# Bethe stopping power of electrons with exchange

## Conventions and result

An electron of kinetic energy $E=mv^2/2$ crosses a uniform, isotropic target with $n$ atoms per unit volume and $Z$ electrons per atom. Units are Gaussian, $e$ is the elementary charge, $e_N$ = 2.718 is the base of natural logarithms and $\gamma$ is Euler's constant. The target orbitals have size $a$, and $W_b$ stands for their binding and dipole excitation energies. We take $v\ll c$, $W_b\ll E$, $a\ll\hbar v/W_b$ and $\eta=e^2/\hbar v\ll1$.

In a collision with a free electron at rest, the relative motion has reduced mass $m/2$ and wave number $k=mv/2\hbar$. Scattering through the centre-of-mass angle $\theta$ transfers the energy

$$W=\tfrac12E(1-x),\qquad x=\cos\theta .$$

Spins are unpolarised, so the singlet has weight 1/4 and the triplet 3/4. The faster outgoing electron is called the primary, which restricts the loss to $W\le E/2$, or $x\ge0$.

The stopping power $S$ is the mean energy lost to target electrons per unit path length $s$. With $J$ the mean excitation energy, defined in each route below,

$$S=-\frac{dE}{ds}=C\ln\left[\left(\frac{e_N}{2}\right)^{1/2}\frac{E}{J}\right],\qquad C=\frac{2\pi e^4nZ}{E}. \tag{1}$$

The factor in the logarithm is $(e_N/2)^{1/2}$ = 1.166.

## Route 1: Born approximation, divided by momentum transfer

### Inelastic cross section

An atom goes from its ground state $|0\rangle$ to a state $|j\rangle$ lying $W_j$ higher; sums over $j$ include the continuum. The projectile momentum changes from $\mathbf p$ to $\mathbf p'=\mathbf p-\hbar\mathbf q$. The interaction with the atomic electrons has the Fourier transform $4\pi e^2\rho_{\mathbf q}/q^2$, where $\rho_{\mathbf q}=\sum_i\exp(i\mathbf q\cdot\mathbf r_i)$. The fixed nucleus drops out because $\langle j|0\rangle=0$. In the first Born approximation,

$$d\sigma_j=\frac{p'}{p}\left(\frac{2me^2}{\hbar^2q^2}\right)^2|\langle j|\rho_{\mathbf q}|0\rangle|^2\,d\Omega,\qquad d\Omega=\frac{2\pi\hbar^2q\,dq}{pp'} .$$

Define the recoil energy $Q=\hbar^2q^2/2m$ and the generalised oscillator strength $f_j(Q)=(W_j/Q)|\langle j|\rho_{\mathbf q}|0\rangle|^2$, averaged over directions. Then

$$W_j\,d\sigma_j=\frac{\pi e^4}{E}\,f_j(Q)\,\frac{dQ}{Q}. \tag{2}$$

Forward scattering gives the smallest recoil energy, $(\sqrt E-\sqrt{E-W_j})^2$, which tends to $W_j^2/4E$ for $W_j\ll E$.

### Sum rule

The potential energy in the atomic Hamiltonian $H$ commutes with $\rho_{\mathbf q}$. The kinetic energy gives

$$[\rho_{\mathbf q}^\dagger,[H,\rho_{\mathbf q}]]=Z\hbar^2q^2/m=2ZQ .$$

Take the ground-state expectation value, insert a complete set of states and average over directions. The left side becomes $2Q\sum_jf_j(Q)$, so $\sum_jf_j(Q)=Z$ at every $Q$ (Bethe sum rule). The dipole strengths $f_j(0)$ define $J$:

$$Z\ln J=\sum_jf_j(0)\ln W_j. \tag{3}$$

### Soft collisions

Choose $Q_1$ with $W_b\ll Q_1\ll E$, and omit exchange for $Q<Q_1$. Split this range at $Q_0$, with $W_b^2/4E\ll Q_0\ll\hbar^2/2ma^2$.

- Below $Q_0$, $qa\ll1$ and $f_j(Q)$ is replaced by $f_j(0)$.
- Above $Q_0$, the states that carry the strength have $W_j$ up to the order of $Q+W_b$. They satisfy $W_j^2/4E\ll Q$ and are kinematically open, so the sum rule applies under the integral.

Summing (2) over states and multiplying by $n$,

$$S_{\rm soft}=\frac{\pi e^4n}{E}\left[\sum_jf_j(0)\ln\frac{4EQ_0}{W_j^2}+Z\ln\frac{Q_1}{Q_0}\right]=\frac C2\ln\frac{4EQ_1}{J^2}. \tag{4}$$

### Hard collisions

For $Q>Q_1$ the target electron is taken as free and at rest, so $W=Q$. The Born amplitude for reduced mass $m/2$ is $A=-me^2/\hbar^2q^2=-e^2/2W$. Interchanging the outgoing electrons gives $A'=-e^2/[2(E-W)]$. The spin average is

$$\tfrac14(A+A')^2+\tfrac34(A-A')^2=A^2+A'^2-AA' .$$

With $d\Omega=4\pi\,dW/E$ this is the nonrelativistic Møller cross section,

$$\frac{d\sigma}{dW}=\frac{\pi e^4}{E}\left[\frac1{W^2}+\frac1{(E-W)^2}-\frac1{W(E-W)}\right]. \tag{5}$$

At $W=Q_1$ the last two terms are of order $Q_1/E$ relative to the first, so (5) joins the soft range. Put $w=W/E$ and integrate $nZ\,W\,d\sigma$ up to $w=1/2$:

$$S_{\rm hard}=\frac C2\int_{Q_1/E}^{1/2}\left[\frac1w+\frac1{(1-w)^2}-\frac2{1-w}\right]dw=\frac C2\left[\ln w+\frac1{1-w}+2\ln(1-w)\right]_{Q_1/E}^{1/2}.$$

The upper limit gives $2-3\ln2$. For $Q_1\ll E$ the lower limit gives $\ln(Q_1/E)+1$. Hence

$$S_{\rm hard}=\frac C2\ln\frac{e_NE}{8Q_1}. \tag{6}$$

In the sum of (4) and (6) the dividing energy $Q_1$ cancels:

$$S=\frac C2\ln\frac{e_NE^2}{2J^2},$$

which is (1).

## Route 2: dielectric response and partial waves, divided by impact parameter

### Far collisions

Choose a distance $b_0$ from the path with $a\ll b_0\ll\hbar v/W_b$ and $kb_0\gg1$. Outside $b_0$ the target is a continuum with a local dielectric function $\epsilon(\omega)$. The projectile is a classical charge $-e$ moving uniformly along $z$.

Write the potential at distance $b$ from the path as $\phi=\int\phi_\omega(b)\exp[i\omega(z/v-t)]\,d\omega/2\pi$. Poisson's equation and its decaying solution are

$$\left(\nabla_\perp^2-\frac{\omega^2}{v^2}\right)\phi_\omega=\frac{4\pi e}{v\epsilon}\,\delta^2(\mathbf b),\qquad \phi_\omega=-\frac{2e}{v\epsilon}K_0(u),\qquad u=\frac{|\omega|b}{v},$$

where $K_0$ and $K_1$ denote modified Bessel functions. The longitudinal and radial field components together give

$$|\boldsymbol{\mathcal E}_\omega|^2=\frac{4e^2\omega^2}{v^4|\epsilon|^2}\left[K_0^2(u)+K_1^2(u)\right].$$

By Parseval's theorem the energy absorbed per unit volume is

$$\frac1{4\pi}\int\boldsymbol{\mathcal E}\cdot\frac{\partial\mathbf D}{\partial t}\,dt=\frac1{4\pi^2}\int_0^\infty\omega\,\mathrm{Im}\,\epsilon\;|\boldsymbol{\mathcal E}_\omega|^2\,d\omega ,$$

with $\mathbf D_\omega=\epsilon\boldsymbol{\mathcal E}_\omega$. Integrate over $2\pi b\,db$ from $b_0$ outward, using $d(uK_0K_1)/du=-u(K_0^2+K_1^2)$:

$$S_{\rm far}=\frac{2e^2}{\pi v^2}\int_0^\infty\omega\,\mathrm{Im}\left(-\frac1\epsilon\right)u_0K_0(u_0)K_1(u_0)\,d\omega,\qquad u_0=\frac{\omega b_0}{v}.$$

At high frequency $\epsilon\to1-\omega_p^2/\omega^2$, with $\omega_p^2=4\pi nZe^2/m$. The Kramers–Kronig relation for $1/\epsilon$ then gives the f-sum rule $\int_0^\infty\omega\,\mathrm{Im}(-1/\epsilon)\,d\omega=\pi\omega_p^2/2$. In this route $J$ is defined by

$$\ln J=\frac{2}{\pi\omega_p^2}\int_0^\infty\omega\,\mathrm{Im}\left(-\frac1\epsilon\right)\ln(\hbar\omega)\,d\omega. \tag{7}$$

The frequencies that carry the weight have $u_0\ll1$, where $u_0K_0K_1\to\ln(2/u_0)-\gamma$. Since $e^2\omega_p^2/v^2=C$,

$$S_{\rm far}=C\left[\ln\frac{2\hbar v}{Jb_0}-\gamma\right]. \tag{8}$$

### Near collisions without exchange

Inside $b_0$ the collision time is short compared with $\hbar/W_b$, so the target electrons are taken as free. Treat the two electrons first as distinguishable. The amplitude is

$$A(x)=\frac1{2ik}\sum_{l\ge0}(2l+1)(s_l-1)P_l(x),\qquad s_l=\exp(2i\delta_l),$$

with the Coulomb phase shifts $\delta_l=\arg\Gamma(l+1+i\eta)$. From $\Gamma(z+1)=z\Gamma(z)$,

$$\delta_{l+1}-\delta_l=\arctan\frac{\eta}{l+1}. \tag{9}$$

The recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$ and the orthogonality of the Legendre polynomials give

$$\int W\,d\sigma=\frac E2\int(1-x)|A|^2d\Omega=\frac{2\pi E}{k^2}\sum_l(l+1)\sin^2(\delta_{l+1}-\delta_l).$$

Put $\nu=l+1$ and use $\eta/k=e^2/E$. Term $\nu$ contributes $C\nu/(\nu^2+\eta^2)$ to the stopping power. For $\nu\gg1$ it belongs to the impact parameter $b=\nu/k$, and the contribution becomes $C\,db/b$. Equation (8) assigns the same loss to a shell $db$, so the two ranges join at $\nu=kb_0$:

$$S_{\rm near}=C\sum_{\nu=1}^{kb_0}\frac{\nu}{\nu^2+\eta^2}\;\longrightarrow\;C\,[\ln(kb_0)+\gamma]. \tag{10}$$

Each term falls short of $1/\nu$ by less than $\eta^2/\nu^3$, so setting $\eta=0$ changes the sum by less than $\zeta(3)\eta^2$. The last step is the limit of the harmonic sum for $kb_0\gg1$.

Adding (8) and (10) removes both $b_0$ and $\gamma$. With $\hbar kv=E$, the stopping power for distinguishable electrons is

$$S_d=C\ln\frac{2E}{J}. \tag{11}$$

### Exchange as a selection of partial waves

Multiply the series for $A$ by $1-x$ and apply the Legendre recurrence:

$$(1-x)A=\frac1{2ik}\sum_l\left[l(s_l-s_{l-1})-(l+1)(s_{l+1}-s_l)\right]P_l(x).$$

To first order in $\eta$, (9) gives $(l+1)(s_{l+1}-s_l)=2i\eta$. Every bracket with $l\ge1$ vanishes, and the term $l=0$ leaves $A=-\eta/[k(1-x)]$.

By the Pauli principle the singlet scatters in even $l$ and the triplet in odd $l$, each with doubled amplitude. Since $P_l(-x)=(-1)^lP_l(x)$, these amplitudes are

$$A(x)+A(-x)=-\frac{2\eta}{k(1-x^2)},\qquad A(x)-A(-x)=-\frac{2\eta x}{k(1-x^2)} .$$

Their spin-weighted cross section is $(\eta/k)^2(1+3x^2)/(1-x^2)^2$ on $0\le x\le1$. Weight it with $nZW$, and subtract the distinguishable loss, which runs over $-1\le x\le1$:

$$\Delta S=\frac C2\left\{\int_0^1\left[\frac{1+3x^2}{(1-x)(1+x)^2}-\frac1{1-x}\right]dx-\int_{-1}^0\frac{dx}{1-x}\right\}.$$

The square bracket equals $-2x/(1+x)^2$. It is finite at $x=1$, so for $kb_0\gg1$ the difference does not depend on the small-angle cutoff. The first integral is $1-2\ln2$ and the second is $\ln2$, so

$$\Delta S=\frac C2(1-3\ln2). \tag{12}$$

Then $S_d+\Delta S=C\ln[2(e_N/8)^{1/2}E/J]$, which is again (1).

## What each route assumes

Both routes use the inequalities stated at the start, unpolarised spins and the convention that the faster electron is the primary. Both treat the target electron as free and at rest in close collisions. They differ as follows.

| | Route 1 | Route 2 |
|---|---|---|
| Dividing variable | Recoil energy, $W_b\ll Q_1\ll E$ | Impact parameter, $a,\,1/k\ll b_0\ll\hbar v/W_b$ |
| Target in soft or far collisions | Independent atoms in their ground state | Linear, local, causal dielectric |
| Projectile | Plane wave | Straight classical path outside $b_0$, Coulomb partial waves inside |
| Sum rule | Bethe sum rule at finite $Q$ | f-sum rule for $1/\epsilon(\omega)$ |
| Use of $\eta\ll1$ | From the start, in the Born amplitudes | In the limit (10) and in the exchange amplitudes |
| Exchange | Omitted for $Q<Q_1$ | Omitted for $b>b_0$ |
| Definition of $J$ | Equation (3) | Equation (7) |

The two definitions of $J$ agree for dilute atoms. With $\omega_j=W_j/\hbar$,

$$\epsilon=1+\frac{4\pi ne^2}{m}\sum_j\frac{f_j(0)}{\omega_j^2-\omega^2-i0}\qquad(\omega>0).$$

To first order in $n$, $\omega\,\mathrm{Im}(-1/\epsilon)=(2\pi^2ne^2/m)\sum_jf_j(0)\,\delta(\omega-\omega_j)$, and (7) reduces to (3).

Route 2 does not require diluteness. For one undamped resonance, $\epsilon=1+\omega_p^2/(\omega_0^2-\omega^2)$, the pole of $1/\epsilon$ lies at $\omega^2=\omega_0^2+\omega_p^2$. Equation (7) then gives $J=\hbar(\omega_0^2+\omega_p^2)^{1/2}$, whereas (3) gives $\hbar\omega_0$.

## Model silicon substrate at 30 keV

Take $Z$ = 14, an assumed atom density $n$ = 5 × 10²² cm⁻³ and an assumed $J$ = 170 eV. The values below belong to this nonrelativistic model.

| Quantity | Value |
|---|---|
| $v^2/c^2=2E/mc^2$ | 0.117 |
| $\eta$ | 0.0213 |
| $J/E$ | 0.00567 |
| $C$ | 0.304 eV/nm |
| Logarithm in (1) | 5.33 |
| $S$, from (1) | 1.62 eV/nm |
| $S_d$, from (11) | 1.78 eV/nm |

By (12), exchange shifts the logarithm by $(1-3\ln2)/2$ = −0.540, independently of $E$ and $J$. In this model it lowers the stopping power by 9.2 % from the value for distinguishable electrons.

Both stopping powers fall as the electron energy rises from 5 to 50 keV, and $S$ from (1) stays below $S_d$ from (11) throughout. The curves are for the model substrate, with $Z$ = 14, $n$ = 5 × 10²² cm⁻³ and $J$ = 170 eV held fixed, and the vertical line marks the 30 keV of the table. Because the exchange shift is constant while the logarithm grows, the relative reduction decreases slowly, from 13.2 % at 5 keV to 8.5 % at 50 keV.

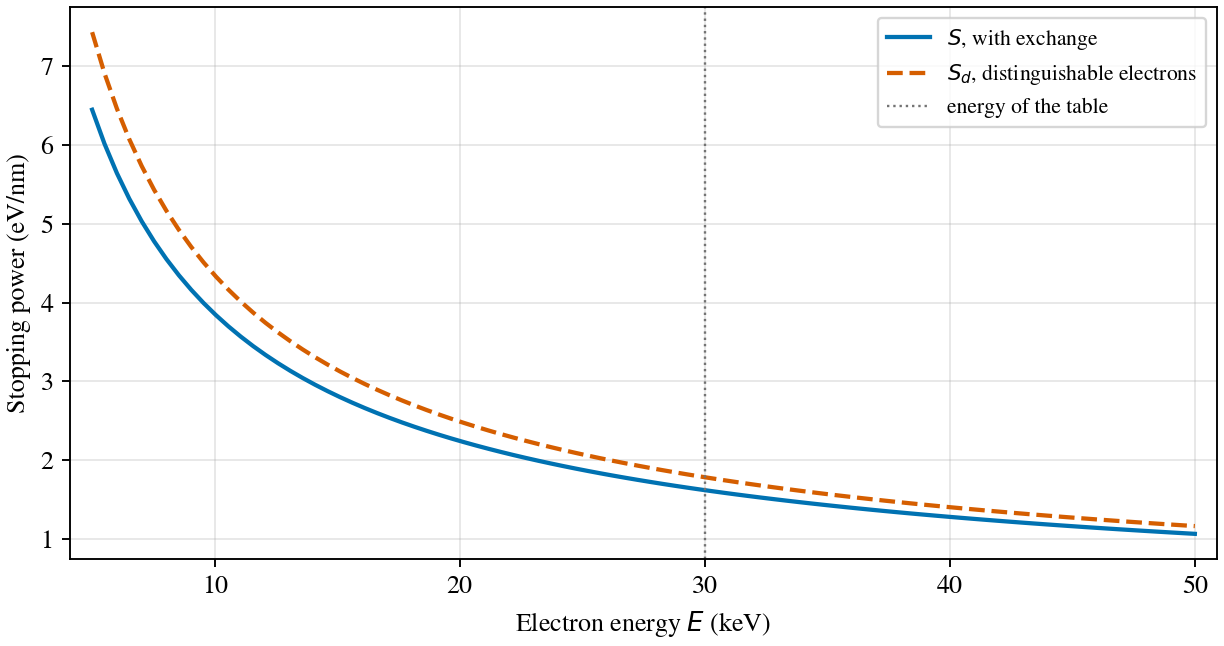

